# Logarithmic sum rule and broadband bound for multilayer mirrors

## Statement

A lossless stack fills $0<z<L$ and is lit at normal incidence from $z<0$, with time factor $e^{-i\omega t}$. Its permittivity is $\bar\varepsilon\,[1+m(z)e^{2iKz}+\text{c.c.}]$, where $K=\pi/d$ and $d$ is a reference period. The real, frequency-independent $\bar\varepsilon$ also fills the space on both sides.

Write the field as $ue^{iKz}+ve^{-iKz}$, and define the detuning $\delta=\sqrt{\bar\varepsilon}\,\omega/c-K$ and the coupling $\kappa=Km/2$. The coupled-wave model assumes $|\kappa|,|\delta|\ll K$ and drops nonresonant harmonics and second derivatives of the amplitudes:

$$u'=i\delta u+i\kappa v,\qquad v'=-i\delta v-i\kappa^*u. \tag{1}$$

These equations are taken to define the model at every $\delta$. The complex function $\kappa(z)$ is piecewise smooth and independent of $\delta$; its modulus and phase describe any aperiodicity. With $v(L)=0$, the reflection amplitude is $r=v(0)/u(0)$ and the reflectance is $R=|r|^2$.

**Sum rule.** For every such profile,

$$\int_{-\infty}^{\infty}-\ln(1-R)\,d\delta=\pi J,\qquad J=\int_0^L|\kappa|^2dz. \tag{2}$$

**Broadband bound.** The mean reflectance over any detuning band of full width $B$ obeys

$$\bar R\le 1-e^{-\eta},\qquad \eta=\pi J/B. \tag{3}$$

**Peak bound.** At each detuning,

$$R\le\tanh^2 g,\qquad g=\sqrt{JL}. \tag{4}$$

## Dimensional analysis

The quantities $\kappa$, $\delta$, $B$ and $J$ are inverse lengths. Measuring depth in units of $L$ leaves the shape of the profile and three pure numbers: the strength $g$, the detuning $x=\delta L$ and the band width $b=BL$.

Dimensions require the integral in (2) to be $1/L$ times a function of strength and shape. The sum rule fixes this function as $\pi g^2$, whatever the shape. Changing the phase of $\kappa(z)$ therefore redistributes $-\ln(1-R)$ over detuning without changing its area. In (3), strength and band width combine into $\eta=\pi g^2/b$.

## Limits and crossovers

### Band width, any profile

For a wide band, $\eta\ll1$, bound (3) is $\eta-\eta^2/2+\dots$ and falls as $1/B$. For a narrow band, $\eta\gg1$, it leaves a mean transmission of at least $e^{-\eta}$. The crossover $\eta=1$ lies at $B=\pi J$.

Since $1-\tanh^2g=e^{-2\ln\cosh g}$, bound (3) is tighter than (4) when $b$ exceeds

$$b_*=\frac{\pi g^2}{2\ln\cosh g}=\begin{cases}\pi\,(1+g^2/6+\dots),& g\ll1,\\ \tfrac12\pi g\,(1+g^{-1}\ln2+\dots),& g\gg1.\end{cases}$$

The two forms follow from $2\ln\cosh g\simeq g^2-g^4/6$ and $2\ln\cosh g\simeq 2g-2\ln2$.

If $|\kappa|\le\kappa_0$, then $J\le\kappa_0^2L$, and a target $\bar R$ requires

$$L\ge\frac{B}{\pi\kappa_0^2}\ln\frac1{1-\bar R}. \tag{5}$$

Doubling the band doubles this lower limit. Each halving of $1-\bar R$ adds $B\ln2/(\pi\kappa_0^2)$ to it.

### Strength, periodic stack

For constant $\kappa>0$ the strength is $g=\kappa L$. With $w=\sqrt{g^2-x^2}$, which is imaginary outside the stop band $|x|<g$,

$$\frac{R}{1-R}=\frac{g^2\sinh^2w}{w^2},\qquad \int_{-\infty}^{\infty}R\,dx=\pi g\tanh g. \tag{6}$$

The table expands three consequences of (6). Each crossover is the point where the two leading terms are equal.

| Quantity | Small $g$ | Large $g$ | Crossover |
|---|---|---|---|
| Peak, $\tanh^2g$ | $g^2(1-2g^2/3)$ | $1-4e^{-2g}$ | $g=1$ |
| Area of $R$ over area of $-\ln(1-R)$, $(\tanh g)/g$ | $1-g^2/3$ | $(1-2e^{-2g})/g$ | $g=1$ |
| First zero, $x=\sqrt{\pi^2+g^2}$ | $\pi+g^2/(2\pi)$ | $g+\pi^2/(2g)$ | $g=\pi$ |

As $L$ grows at fixed $\kappa$, the area $\int R\,d\delta$ saturates at $\pi\kappa$, while the logarithmic area grows in proportion to $L$. The share of the logarithmic area inside the stop band is

$$\sigma=1-\frac{8\ln2-4}{\pi g}+O(g^{-3}). \tag{7}$$

To leading order, added thickness thus deepens the transmission minimum of a strong periodic stack without widening it.

### Band width, periodic stack

For a band centred on $\delta=0$, at fixed $g$,

$$\bar R=\tanh^2g\left[1-\frac{g\coth g-1}{12g^2\cosh^2g}\,b^2+O(b^4)\right],\qquad b\to0, \tag{8}$$

$$\bar R=\frac{\pi g\tanh g}{b}-\frac{2g^2}{b^2}+O(b^{-3}),\qquad b\to\infty. \tag{9}$$

The leading terms cross at $b=\pi g\coth g$. In the narrow limit the periodic stack attains (4). In the wide limit it reaches the fraction $(\tanh g)/g$ of (3).

## Numbers for a model Mo/Si stack

Take $N=$ 40 bilayers tuned to a vacuum wavelength $\lambda_0=$ 13.5 nm. The assumed parameters are a mean index $\sqrt{\bar\varepsilon}=$ 0.97, a permittivity step $\Delta\varepsilon/\bar\varepsilon=$ 0.15, a metal fraction $\Gamma=$ 0.4 of each period, sharp interfaces and zero absorption. The results belong to this lossless model, not to real Mo and Si.

The Bragg condition gives $d=\lambda_0/(2\sqrt{\bar\varepsilon})=$ 6.96 nm and $L=Nd=$ 278 nm. The first Fourier coefficient of the square profile has modulus $(\Delta\varepsilon/\bar\varepsilon)\sin(\pi\Gamma)/\pi$, and its constant phase can be absorbed into $v$. Hence

$$\kappa=\frac{\Delta\varepsilon}{\bar\varepsilon}\,\frac{\sin\pi\Gamma}{2d}.$$

This gives $\kappa=$ 0.0103 nm⁻¹ and $g=$ 2.85. The stack lies between the crossovers $g=1$ and $g=\pi$, which correspond to 14.0 and 44.0 periods. Its peak reflectance is 0.987, and $(\tanh g)/g=$ 0.348.

To check (2), integrate $-\ln(1-R)$ from (6) numerically over $x$, out to the twentieth zero $x=\pm X$ on each side, and add $g^2/(2X)$ for each tail. The result is 25.57, against $\pi g^2=$ 25.57. The stop band holds a share 0.817 of it, and the first two terms of (7) give 0.828.

A fractional frequency band $f=\Delta\omega/\omega_0$ about the Bragg frequency $\omega_0$ has $B=Kf$. Thus $b=\pi Nf$ and $\eta=N(\kappa d)^2/f$.

| $f$ (%) | $\eta$ | Bound (3) | Periodic $\bar R$, from (6) |
|---|---|---|---|
| 3 | 6.78 | 0.999 | 0.982 |
| 5 | 4.07 | 0.983 | 0.958 |
| 10 | 2.04 | 0.869 | 0.611 |
| 20 | 1.02 | 0.639 | 0.329 |

Bound (3) takes over from (4) at $f=$ 4.70 %. The leading terms of (8) and (9) cross at 7.18 %, and $\eta=1$ falls at 20.4 %.

The mean reflectance of the periodic stack stays close to the peak bound (4) until the band outgrows the stop band at $f=$ 4.5 %, and then drops well below the broadband bound (3). The figure plots it and both bounds against the width $f$ of a band centred on $\omega_0$, for $N=$ 40 and $g=$ 2.85. No profile of the same thickness and strength can rise above the lower of the two bounds, so the gap to that bound limits what aperiodicity can gain.

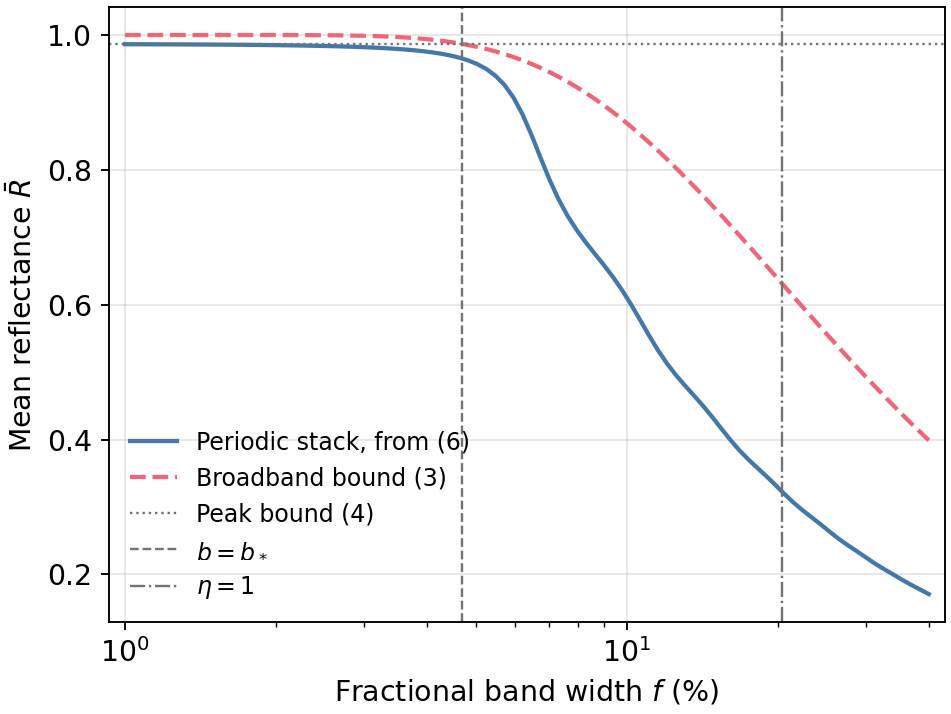

By (5), a mean reflectance of 0.9 over a band of 10 % requires $L/d\ge$ 45.3 if $|\kappa|$ nowhere exceeds the value above. No aperiodic profile of the present thickness meets that target under this limit on the coupling.

## Proofs

### Sum rule

Normalise $u(L)=1$ and set $a(\delta)=u(0)e^{i\delta L}$, an entire function of $\delta$. Equations (1) give

$$\left(|u|^2-|v|^2\right)'=-2\,\mathrm{Im}\,\delta\,\left(|u|^2+|v|^2\right).$$

For real $\delta$ it follows that $|a|^2=1/(1-R)$. For $\mathrm{Im}\,\delta\ge0$ it follows that $|u(0)|\ge1$, so $a$ has no zeros there and $\ln a$ is analytic.

The function $p=ue^{i\delta(L-z)}$ has $p(0)=a$. Eliminating $v$ gives

$$p(z)=1+\int_z^Ldy\,\kappa(y)\int_y^Lds\,\kappa^*(s)\,e^{2i\delta(s-y)}p(s).$$

For large $|\delta|$ in the upper half-plane, integration by parts turns the inner integral into $i\kappa^*(y)p(y)/(2\delta)$, plus terms that contribute $O(\delta^{-2})$ after the integration over $y$. Therefore

$$\ln a=\frac{iJ}{2\delta}+O(\delta^{-2}).$$

A large anticlockwise semicircle in the upper half-plane contributes $i\pi\cdot iJ/2=-\pi J/2$ to $\oint\ln a\,d\delta$. By Cauchy's theorem the real axis contributes $+\pi J/2$. Twice the real part of this is (2).

### Bounds

The function $-\ln(1-R)$ is convex and nonnegative. Jensen's inequality and (2) give

$$-\ln(1-\bar R)\le\frac1B\int_{\text{band}}-\ln(1-R)\,d\delta\le\frac{\pi J}{B},$$

which is (3).

For (4), the ratio $\rho=v/u$ obeys $\rho'=-2i\delta\rho-i\kappa^*-i\kappa\rho^2$. At real $\delta$,

$$(|\rho|^2)'=-2\,\mathrm{Im}(\kappa\rho)\,(1-|\rho|^2),$$

so $\operatorname{artanh}|\rho|$ changes at a rate of at most $|\kappa|$. Since $\rho(L)=0$, the Cauchy–Schwarz inequality gives $\operatorname{artanh}|r|\le\int_0^L|\kappa|\,dz\le g$.

### Periodic stack

For constant $\kappa$, the solution of (1) is

$$u(0)=\cosh w-ix\,\frac{\sinh w}{w},\qquad v(0)=ig\,\frac{\sinh w}{w}.$$

The relation $R/(1-R)=|v(0)|^2$ gives the first part of (6). The same solution gives $\mathrm{Re}\,r=-xR/g$ for real $x$. The amplitude $r$ is analytic in the upper half-plane and decays there as $1/x$, so the principal value of $\int r\,dx/x$ equals $i\pi r(0)=-\pi\tanh g$. Its real part gives the second part of (6).

Inside the stop band,

$$-\ln(1-R)=2w-\ln\frac{4w^2}{g^2}+\ln\left[(1-e^{-2w})^2+\frac{4w^2}{g^2}e^{-2w}\right].$$

Over $|x|<g$, the first term integrates to $\pi g^2$ and the second to $-(8\ln2-4)g$. The third decays exponentially with $w$. It is therefore confined to edge strips whose width in $x$ is of order $1/g$, and it contributes $O(1/g)$. Division by $\pi g^2$ gives (7).

Near the centre, $w\simeq g-x^2/(2g)$, so $\ln[R/(1-R)]$ changes by $-(g\coth g-1)x^2/g^2$. Multiplying by $R(1-R)$ and using the band average $\langle x^2\rangle=b^2/12$ gives (8).

Far from the stop band, both $R$ and $-\ln(1-R)$ approach $g^2\sin^2|w|/x^2$. With $\sin^2|w|$ averaging to $1/2$, each tail beyond $|x|=X$ holds $g^2/(2X)+O(X^{-2})$. Subtracting both tails at $X=b/2$ from the area in (6) and dividing by $b$ gives (9).